Depth blocked by an undersaturated inhibitor dose in a cylindrical hole

I want the depth z to which an inhibitor vapour covers the side wall of a deep hole when the dose ends before the whole wall is covered. The hole has diameter d and depth H. I measure x along the axis, from x = 0 at the mouth to x = H at the bottom. The vapour outside delivers F molecules per unit area and unit time to the plane of the mouth, for a time t. A covered wall holds Γ molecules per unit area.

Premises

P1. The hole is a straight circular cylinder. The vapour outside is uniform, F is constant during the dose, and z stays smaller than H.

P2. The flow is molecular: a molecule inside the hole flies in a straight line from wall to wall without meeting another molecule.

P3. A molecule that does not stick leaves the wall at once, at the place where it arrived, with a direction drawn from the cosine law and independent of its direction of arrival. Adsorbed molecules do not move along the wall.

P4. Adsorption is irreversible during the dose. A covered wall takes up nothing more. Sticking on the uncovered wall is strong enough for the boundary between covered and uncovered wall to be thin compared with z. Step 6 turns this into a condition on the sticking probability.

P5. The gas inside the hole holds few molecules compared with the wall, so the flow adjusts to each position of the boundary. Step 7 gives the ratio.

P6. The covered section is long, z ≫ d. I drop end corrections to its length of order d and use the long-section law from z = 0 onwards. The resistance of the mouth is dropped at first and restored in step 5.

Step 1. One flight between two wall hits

I take a molecule leaving a point of the wall. Let α be the angle between its direction and the hole axis, with 0 < α < π. Let φ be the angle between the inward normal and the direction projected onto the cross-section, with −π/2 < φ < π/2. The component along the normal is sin α cos φ, and the element of solid angle is sin α dα dφ. The cosine law therefore gives the probability

w dα dφ = (1/π) sin²α cos φ dα dφ.   (1)

It is normalised, because ∫ sin²α dα = π/2 and ∫ cos φ dφ = 2.

Seen along the axis, the flight is a chord of a circle of diameter d that makes the angle φ with the diameter through the starting point. Its projected length is d cos φ. The true path is longer by the factor 1/sin α, and its axial part is the fraction cos α of that path. The axial displacement is

ξ = d cos φ cos α / sin α.   (2)

Replacing α by π − α changes the sign of ξ and leaves w unchanged, so forward and backward flights are equally probable and the mean of ξ is zero. For the mean square, the factor sin²α in (1) cancels the denominator:

⟨ξ²⟩ = (d²/π) ∫ cos³φ dφ ∫ cos²α dα
     = (d²/π) · (4/3) · (π/2)
     = 2d²/3.   (3)

Step 2. Net flow along a covered wall

Let J(x) be the number of molecules that hit the wall at x per unit area and unit time. On a covered wall nothing sticks, so J(x) is also the rate at which molecules leave. Let p(ξ) be the probability density of the axial displacement. Molecules arriving at x started at x − ξ, hence

J(x) = ∫ p(ξ) J(x − ξ) dξ.   (4)

For a profile that varies smoothly over a length much greater than d, I expand J(x − ξ) to second order. The zeroth-order term reproduces J, the first-order term vanishes by symmetry, and (3) supplies the second-order term. Equation (4) becomes

(d²/3) J″ = 0,   (5)

so J is linear in x along the covered section.

Next I count the molecules that cross a plane at x. A ring of wall of width ds emits πd J ds molecules per unit time. If the ring lies a distance s before the plane, a fraction G(s) of them crosses it in the forward direction, where G(s) is the probability that ξ > s. A ring at distance s beyond the plane sends the same fraction of its molecules backward. The net forward flow is

Q = πd ∫ [J(x − s) − J(x + s)] G(s) ds, with s from 0 to ∞.

For a linear profile the bracket equals −2s J′, so

Q = −2πd J′ ∫ s G(s) ds.

Exchanging the order of integration gives

∫ s G(s) ds = ∫ (ξ²/2) p(ξ) dξ, with ξ from 0 to ∞.

The positive displacements contribute half of ⟨ξ²⟩, so this integral equals ⟨ξ²⟩/4 = d²/6. Therefore

Q = −(πd³/3) J′.   (6)

The infinite range of s is consistent with P6: the flights that matter have lengths of order d, and the ends of the section lie much farther away from most planes x.

Step 3. Flow that reaches the boundary

At the mouth I set J(0) = F, which is the statement that the mouth offers no resistance. At the boundary x = z the uncovered wall removes molecules, and to the accuracy of P4 and P6 the linear profile ends there at zero:

J(x) = F (1 − x/z).   (7)

The slope is −F/z, and (6) gives

Q = πd³F/(3z).   (8)

The mouth has the area πd²/4 and receives πd²F/4 molecules per unit time. The fraction of them that reaches the boundary is thus 4d/(3z). The remaining molecules return through the mouth.

Step 4. Motion of the boundary

When the boundary advances by dz, the wall takes up πdΓ dz molecules. By P4 they stay there, and by P5 the flow Q supplies them:

πdΓ dz/dt = πd³F/(3z).   (9)

I cancel πd and multiply by z:

z dz/dt = Fd²/(3Γ).

The right side is constant. Integration from z = 0 at time zero gives z²/2 = Fd²t/(3Γ), or

z = d √[2Ft/(3Γ)].   (10)

This is the blocked depth. The group N = Ft/Γ is dimensionless: it is the number of molecules offered to an area of the mouth plane, divided by the number that an equal area of wall can hold. Solved for the dose, (10) reads

Ft = (3/2) Γ (z/d)².   (11)

Twice the depth at the same diameter costs four times the dose. At a fixed dose, z/d is the same for every diameter that satisfies the premises.

The total uptake follows as well. The wall has taken πdΓz molecules out of the πd²Ft/4 that struck the mouth. With (11) this fraction is 8d/(3z), twice the momentary fraction at the end of the dose, because the earlier part of the dose met a shorter covered section.

Step 5. Restoring the resistance of the mouth

Now I let the wall flux just inside the mouth be J₀ instead of F. As an added premise I treat the gas there as isotropic, so that it sends J₀ molecules per unit area and time back out through the mouth. The net flow through the mouth is

Q = (πd²/4)(F − J₀).

The same flow passes along the covered section, Q = πd³J₀/(3z). Eliminating J₀ gives

Q = (πd²/4) F / [1 + 3z/(4d)].   (12)

I write a = z/d and insert (12) into the uptake balance πdΓ dz/dt = Q:

(1 + 3a/4) da/dt = F/(4Γ).

Integration from a = 0, followed by multiplication by 4, yields

(3/2)a² + 4a = N.   (13)

The term 4a belongs to the mouth. Its ratio to the first term is 8/(3a), so dropping it requires z ≫ 8d/3, and (13) then returns (11). The positive root of (13) is

a = [√(16 + 6N) − 4]/3.   (14)

Equation (10) corresponds to a = √(6N)/3. The difference between the two is

[4 + √(6N) − √(16 + 6N)]/3.

It grows with N and tends to 4/3. Within this model, the mouth therefore reduces the blocked depth by less than 4d/3, whatever the dose.

Step 6. How strongly the inhibitor must stick

To replace the thin boundary by a calculated one, I let θ(x, t) be the covered fraction of the wall capacity and let a molecule that hits the wall stick with probability β(1 − θ). I take β ≪ 1, so that the emitted and incident fluxes agree to leading order and (6) still holds. The loss of flow per unit length equals the uptake per unit length:

(d²/3) J″ = Γ ∂θ/∂t = β(1 − θ) J.   (15)

I multiply the first equality by x and integrate from the mouth to a depth at which J and J′ have died out. Integration by parts gives ∫ x J″ dx = J(0) = F. With an initially clean wall,

∫ x θ dx = Fd²t/(3Γ).   (16)

The sticking probability has dropped out. For a step profile, θ = 1 up to z and θ = 0 beyond it, the left side is z²/2 and (16) is again (10). Sticking thus controls how the coverage is spread around the boundary, while the first moment of the coverage is fixed by the dose.

The spread has a simple length scale. Ahead of the boundary θ is small, and (15) reduces to J″ = (3β/d²) J. The decaying solution falls as exp(−x/ℓ), with

ℓ = d/√(3β).   (17)

Behind the boundary I need the number of molecules that have hit unit area at x since the boundary passed. From (9), dt = 3Γz dz/(Fd²). With (7), and with z′ as the running position of the boundary,

∫ J dt = (3Γ/d²) ∫ (z′ − x) dz′
       = 3Γ(z − x)²/(2d²),   (18)

where z′ runs from x to z. According to (15), the uncovered fraction 1 − θ shrinks by the factor exp(−β ∫ J dt/Γ). With (17) and (18) this factor is

exp[−(z − x)²/(2ℓ²)].

The same length ℓ therefore sets the spread on both sides. The boundary is thin when ℓ ≪ z. Using (10) for z, I can write this as

β ≫ Γ/(2Ft).   (19)

This is what strong sticking means here: the sticking probability has to be large compared with 1/(2N). For β of order one, ℓ becomes comparable with d, the smooth expansion no longer applies inside the boundary, and the thin boundary stands as premise P4.

Step 7. Molecules stored in the gas

For a Maxwellian vapour of molecular mass m at temperature T, the mean speed is v = √[8kT/(πm)], where k is the Boltzmann constant. An isotropic gas of number density n sends nv/4 molecules per unit area and time onto a wall. The density that belongs to J(x) is therefore 4J/v. With (7), the gas in the covered section contains

∫ (πd²/4)(4J/v) dx = πd²Fz/(2v)

molecules. The wall holds πdΓz. The ratio of gas to wall is

Fd/(2Γv).   (20)

Both numbers are proportional to z, so (20) is also the ratio of their growth rates. P5 requires it to be small.

Numerical illustration: acetylacetone in a contact hole

I take a contact hole with d = 50 nm and H = 2000 nm. Pure acetylacetone vapour, with a molecular mass of 100.12 amu, stands above it at a pressure P = 1 Pa and a temperature T = 423 K for t = 0.1 s. Three parameters are assumed: a wall capacity Γ = 2 nm⁻², a sticking probability on the clean wall β = 0.05, and a hard-sphere collision diameter σ = 0.7 nm. The results are those of this model hole.

First I check the molecular flow. The mean free path of a hard-sphere gas is kT/(√2 πσ²P) = 2.68 mm, more than a thousand times the hole diameter.

The incident flux follows from nv/4 with n = P/(kT):

F = P/√(2πmkT) = 1.28 × 10⁴ nm⁻² s⁻¹.

The dimensionless dose is

N = Ft/Γ = 640.

Equation (10) then gives the blocked depth:

z = 50 nm × √(2N/3) = 1030 nm.

This is 20.7 hole diameters and less than H, so the dose is undersaturated. By (11), covering the wall down to the bottom would take 0.375 s at the same flux.

The same inputs give the effect of the mouth resistance, the width of the boundary and the ratio of gas to wall:

- Mouth: equation (14) gives 968 nm. The mouth resistance lowers the depth by 64.5 nm, below the bound 4d/3 = 66.7 nm.
- Sticking: equation (17) gives ℓ = 129 nm, less than one fifth of z. The bottom lies 7.49 lengths ℓ beyond the boundary.
- Gas storage: the ratio (20) is 5.4 × 10⁻⁷.

With the mouth resistance neglected, the dose blocks the upper 1030 nm of the side wall and leaves the lower 967 nm open, apart from the tail of length ℓ at the boundary.

Without the mouth resistance, equation (10), the blocked depth is slightly larger than with it, equation (14); both are plotted against the dose time t for d = 50 nm, P = 1 Pa, T = 423 K and Γ = 2 nm⁻². Both curves flatten as the covered section grows, and the gap between them stays below 4d/3 = 66.7 nm.

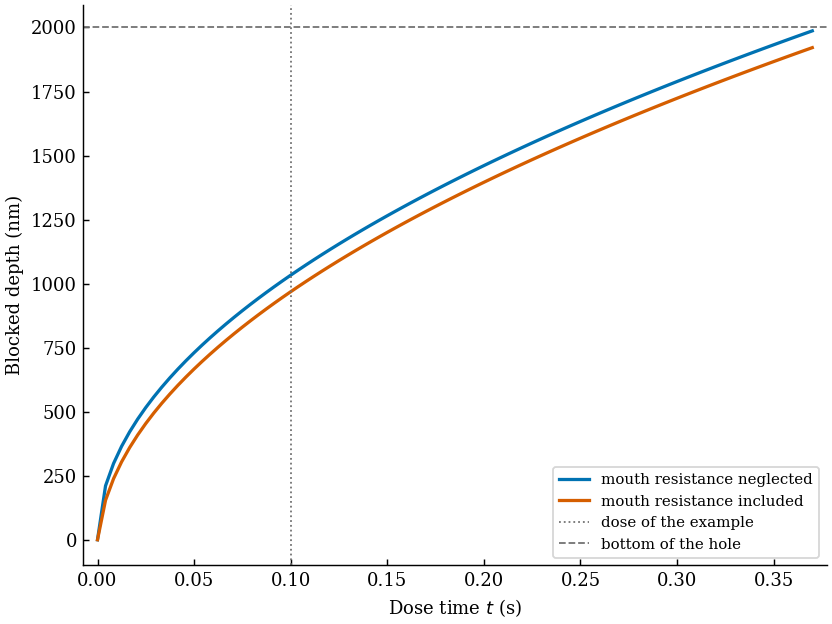

